Once you've chosen one gap, you can find a good partner for it with a ruler. In a series tandem, the same current has to pass through both cells. The top cell (gap $E_1$) takes all photons above $E_1$, and the bottom cell (gap $E_2$) gets those between $E_2$ and $E_1$. If $J(E)$ is the current from all photons above $E$, equal shares mean $J(E_2)-J(E_1)=J(E_1)$, so

$$J(E_2)=2J(E_1).$$

The arrows in (a) solve this for one top cell.

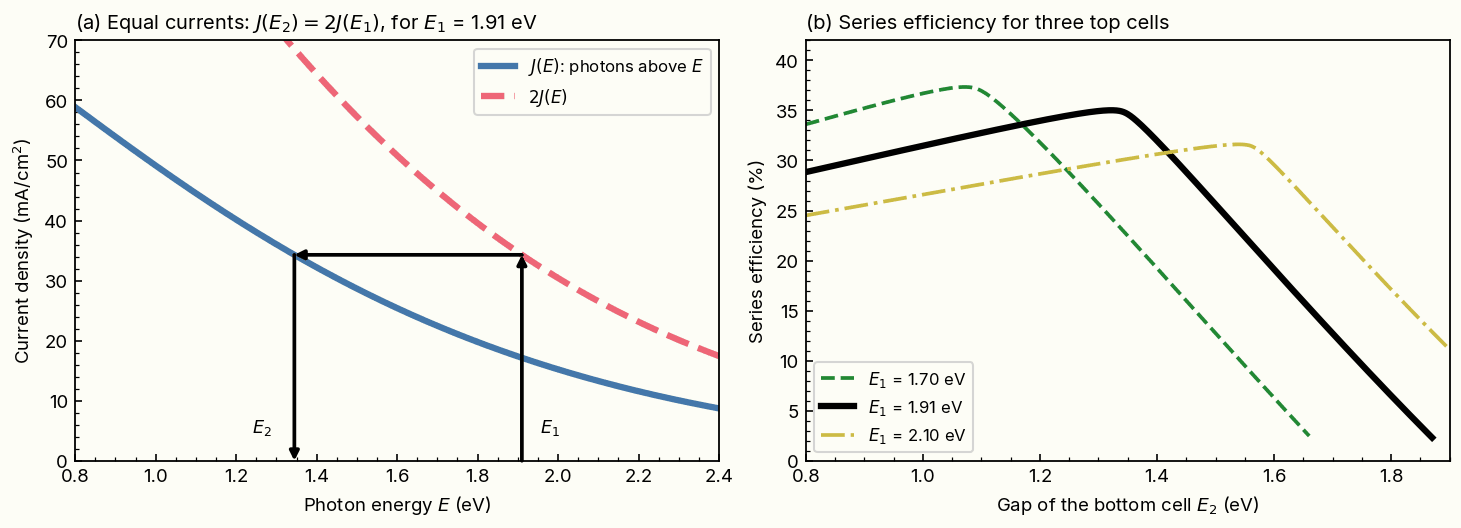

Follow them to $E_2$, then find that gap on the horizontal axis of (b). You land almost at the top of the black curve, which comes from a separate calculation of the maximum power.

**Now your turn: the bottom cell is silicon, 1.12 eV. Which top gap suits it?** Run the arrows backwards: from 1.12 eV go up to the blue curve, right to the dashed one, and down. The turn is at about 44 mA/cm², and you should come down near 1.72 eV. Panel (b) agrees: the green curve, for a slightly smaller top gap, peaks slightly below 1.12 eV.

**If you can't hit the matched $E_2$ exactly, which way should you miss?** Compare the two flanks of the black curve:

- From 0.8 to 1.2 eV it gains about 5 points, or 1.3 per 0.1 eV.
- From 1.5 to 1.8 eV it loses about 19 points, or 6 per 0.1 eV.

So aim low. With $E_2$ too small, the top cell still sets the current and you mainly lose voltage. With $E_2$ too large, the bottom cell is short of photons and throttles the whole stack.

These are idealised cells under a 5500 K black-body sun, so redo $J(E)$ for a real spectrum; the factor 2 stays. The model also ignores light emitted by the top cell and reabsorbed below, which would soften the steep flank somewhat.

Run time: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
